\section*{Inductive ringing of a wide aluminium top-metal segment}

\subsection*{Problem}

A wide aluminium top-metal line of length 5 mm is modelled as a uniform line with total resistance $R$, capacitance $C$ and inductance $L$, all independent of frequency. An ideal voltage step, applied at $t=0$ to the line at rest, drives it through a source resistance $R_s=$ 30 $\Omega$. The far end carries a load capacitance $C_L=$ 0.1 pF. The far-end voltage divided by its final value is $v(t)$, and $1-v$ decays exponentially at late times. The data are the line resistance and two moments of the response,
\begin{equation}
m_0=\int_0^\infty (1-v)\,dt,\qquad m_1=\int_0^\infty t\,(1-v)\,dt .
\end{equation}
The following readings were made up for this exercise and rounded as data are. Their standard uncertainties are independent; $R_s$ and $C_L$ are taken as exactly known.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Standard uncertainty\\ \hline
$R$ & 12.0 $\Omega$ & 0.2 $\Omega$\\
$m_0$ & 40.5 ps & 0.3 ps\\
$m_1$ & 640 ps$^2$ & 20 ps$^2$
\end{tabular}
\end{center}

(a) Relate the moments to the line parameters. (b) Derive the critical inductance $L_c$ of the two-pole model. (c) Infer $C$, $L$ and $L_c$, and decide whether the segment rings in the two-pole model. (d) Carry the errors through.

\subsection*{Solution (a): moments and line parameters}

Let $s$ be the Laplace variable, with kernel $e^{-st}$, and let $x$ run from 0 at the driver to 1 at the load. The line equations are $dV/dx=-(R+sL)I$ and $dI/dx=-sCV$. With $\theta^2=sC(R+sL)$ and the load condition $I(1)=sC_LV(1)$, their solution at the driver end, added to the drop across $R_s$, gives the transfer function $H=1/D$ with
\begin{equation}
D=\cosh\theta+sR_sC\,\frac{\sinh\theta}{\theta}
+sC_L\left[(R+sL)\frac{\sinh\theta}{\theta}+R_s\cosh\theta\right].
\end{equation}
Insert $\cosh\theta=1+\theta^2/2+\theta^4/24+\dots$ and $\sinh\theta/\theta=1+\theta^2/6+\dots$. Collecting powers of $s$ gives $D=1+b_1s+b_2s^2+\dots$, where
\begin{equation}
b_1=R_s(C+C_L)+R\left(\frac C2+C_L\right),\qquad
b_2=KL+b_{20},\qquad K=\frac C2+C_L,
\end{equation}
\begin{equation}
b_{20}=\frac{R^2C^2}{24}+\frac{R_sRC^2}{6}+\frac{R^2CC_L}{6}+\frac{R_sRCC_L}{2}.
\end{equation}
The Laplace transform of $1-v$ is $(1-H)/s=b_1-(b_1^2-b_2)s+\dots$. By the definition of the moments it is also $m_0-m_1s+\dots$. Hence
\begin{equation}
b_1=m_0,\qquad b_2=m_0^2-m_1 .
\end{equation}
These two relations hold for the distributed line, before any truncation of $D$.

\subsection*{Solution (b): critical inductance}

The two-pole model keeps $H=1/(1+b_1s+b_2s^2)$. Its poles are
\begin{equation}
s_\pm=\frac{-b_1\pm\sqrt{b_1^2-4b_2}}{2b_2}.
\end{equation}
They coincide when $b_2=b_1^2/4$, that is, at
\begin{equation}
L_c=\frac{b_1^2/4-b_{20}}{C/2+C_L}.
\end{equation}
Expanding the numerator shows that $L_c$ is positive, since every term is positive:
\begin{equation}
\begin{aligned}
\frac{b_1^2}{4}-b_{20}={}&\frac{R^2C^2}{48}+\frac{R_sRC^2}{12}+\frac{R^2CC_L}{12}+\frac{R_sRCC_L}{4}\\
&+\frac{R^2C_L^2}{4}+\frac{R_sRC_L^2}{2}+\frac{R_s^2(C+C_L)^2}{4}.
\end{aligned}
\end{equation}
At fixed $R$, $C$, $R_s$ and $C_L$, $b_2$ grows with $L$ while $b_1$ stays fixed. For $L<L_c$ the poles are therefore real, $-p_1$ and $-p_2$ with $0<p_1<p_2$, and $dv/dt=p_1p_2(e^{-p_1t}-e^{-p_2t})/(p_2-p_1)>0$: the response rises monotonically. At $L=L_c$ both poles are $-p$ and $dv/dt=p^2te^{-pt}$, which is again positive for $t>0$.

For $L>L_c$ the poles are $-\sigma\pm i\omega$, with $\sigma=b_1/(2b_2)$ and $\omega=\sqrt{4b_2-b_1^2}/(2b_2)$, and
\begin{equation}
v=1-e^{-\sigma t}\left(\cos\omega t+\frac{\sigma}{\omega}\sin\omega t\right),\qquad
\frac{dv}{dt}=\frac{\sigma^2+\omega^2}{\omega}\,e^{-\sigma t}\sin\omega t .
\end{equation}
The response rings. Its first maximum lies at $t=\pi/\omega$ and exceeds the final value by the fraction $e^{-\pi\sigma/\omega}$.

\subsection*{Solution (c): inferred values}

Solving $b_1=m_0$ for $C$, and then $b_2=m_0^2-m_1$ for $L$, gives
\begin{equation}
C=\frac{m_0-(R+R_s)C_L}{S},\quad S=R_s+\frac R2,\qquad
L=\frac{m_0^2-m_1-b_{20}}{K}.
\end{equation}
The data yield $C=$ 1.008 pF, $K=$ 0.604 pF and $b_{20}=$ 87.7 ps$^2$. It follows that $L=$ 1.510 nH and $L_c=$ 0.534 nH. Per unit length the line has 0.202 pF/mm and 0.302 nH/mm.

The excess over the critical value is
\begin{equation}
\Delta=L-L_c=\frac{\tfrac34m_0^2-m_1}{K}.
\end{equation}
Its sign follows from the moments alone: the two-pole model rings if $m_1<\tfrac34m_0^2$. Here $\tfrac34m_0^2=$ 1230 ps$^2$ exceeds $m_1$, so the two-pole model of the segment rings, with $L/L_c=$ 2.83. The fractional overshoot in the model is
\begin{equation}
\exp\left(-\frac{\pi m_0}{\sqrt{3m_0^2-4m_1}}\right),
\end{equation}
which equals 0.073.

The comparison of $L$ with $L_c$ is illustrated by the two-pole step response $v(t)$, plotted for the inferred $L=$ 1.510 nH and for $L=L_c=$ 0.534 nH, with $R=$ 12.0 $\Omega$, $C=$ 1.008 pF, $R_s=$ 30 $\Omega$ and $C_L=$ 0.1 pF held fixed. At the inferred $L$ the voltage overshoots its final value, with the first maximum at $t=$ 129 ps, whereas at $L_c$ it approaches that value from below without overshoot.

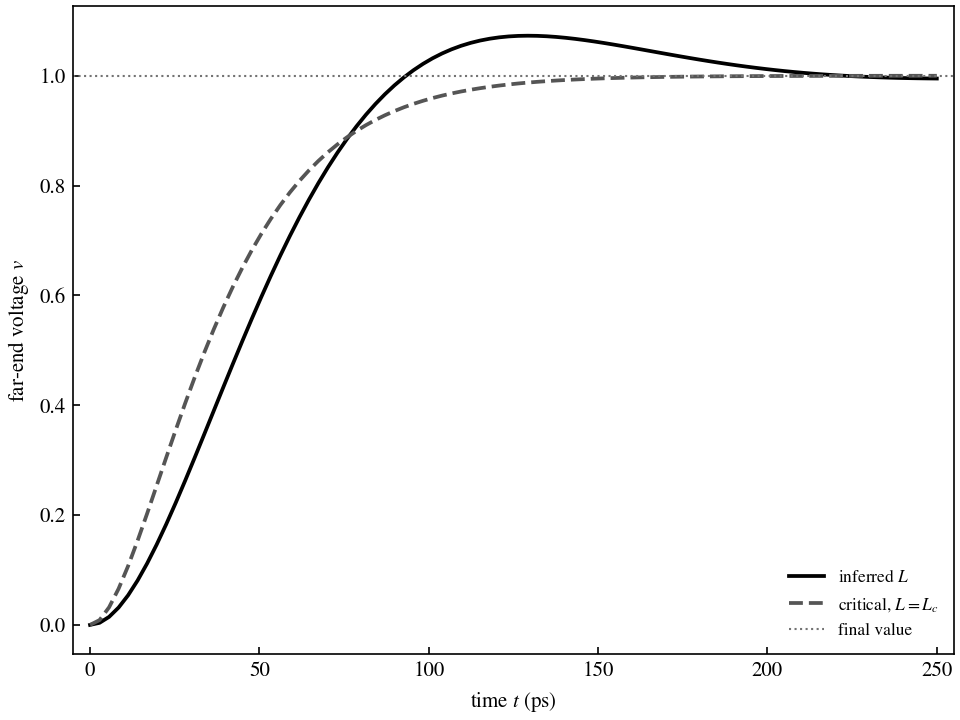

\subsection*{Solution (d): errors}

To first order in the errors, differentiate the relations that fix $C$, $L$ and $L_c$:
\begin{equation}
\begin{aligned}
S\,dC&=dm_0-K\,dR,\\
K\,dL&=2m_0\,dm_0-dm_1-\left(\frac L2+B_C\right)dC-B_R\,dR,\\
K\,dL_c&=\frac{m_0}{2}\,dm_0-\left(\frac{L_c}{2}+B_C\right)dC-B_R\,dR,
\end{aligned}
\end{equation}
where $B_C=\partial b_{20}/\partial C$ and $B_R=\partial b_{20}/\partial R$ are
\begin{equation}
\begin{aligned}
B_C&=\frac{R^2C}{12}+\frac{R_sRC}{3}+\frac{R^2C_L}{6}+\frac{R_sRC_L}{2},\\
B_R&=\frac{RC^2}{12}+\frac{R_sC^2}{6}+\frac{RCC_L}{3}+\frac{R_sCC_L}{2}.
\end{aligned}
\end{equation}
Eliminating $dC$ gives the derivatives with respect to the data:
\begin{equation}
\begin{aligned}
\frac{\partial L}{\partial m_0}&=\frac1K\left[2m_0-\frac{L/2+B_C}{S}\right],&
\frac{\partial L}{\partial m_1}&=-\frac1K,&
\frac{\partial L}{\partial R}&=\frac{L/2+B_C}{S}-\frac{B_R}{K},\\
\frac{\partial L_c}{\partial m_0}&=\frac1K\left[\frac{m_0}{2}-\frac{L_c/2+B_C}{S}\right],&
\frac{\partial L_c}{\partial m_1}&=0,&
\frac{\partial L_c}{\partial R}&=\frac{L_c/2+B_C}{S}-\frac{B_R}{K}.
\end{aligned}
\end{equation}
Subtraction removes $B_C$ and $B_R$ from the errors of $\Delta$:
\begin{equation}
d\Delta=\frac1K\left(\frac{3m_0}{2}-\frac{\Delta}{2S}\right)dm_0-\frac{dm_1}{K}+\frac{\Delta}{2S}\,dR .
\end{equation}
Each derivative times the standard uncertainty of its datum is a signed contribution. Because the data errors are independent, the contributions to one quantity add in quadrature.

\begin{center}
\begin{tabular}{lrrrr}
Quantity & from $m_0$ & from $m_1$ & from $R$ & total\\ \hline
$C$ (fF) & 8.3 & 0 & -3.4 & 9.0\\
$L$ (pH) & 27.7 & -33.1 & 2.4 & 43.2\\
$L_c$ (pH) & 4.3 & 0 & -0.3 & 4.3\\
$\Delta$ (pH) & 23.4 & -33.1 & 2.7 & 40.6
\end{tabular}
\end{center}

The errors of $L$ and $L_c$ share $m_0$ and $R$, so their contributions must be subtracted column by column before squaring. The first moment $m_1$ makes the largest contribution to the error of $L$. The results are
\begin{center}
\begin{tabular}{ll}
$C$ & 1.008 $\pm$ 0.009 pF\\
$L$ & 1.510 $\pm$ 0.043 nH\\
$L_c$ & 0.534 $\pm$ 0.004 nH\\
$\Delta$ & 0.977 $\pm$ 0.041 nH
\end{tabular}
\end{center}
The excess $\Delta$ is 24 times its standard uncertainty, so within the two-pole model the stated errors leave the verdict of ringing intact.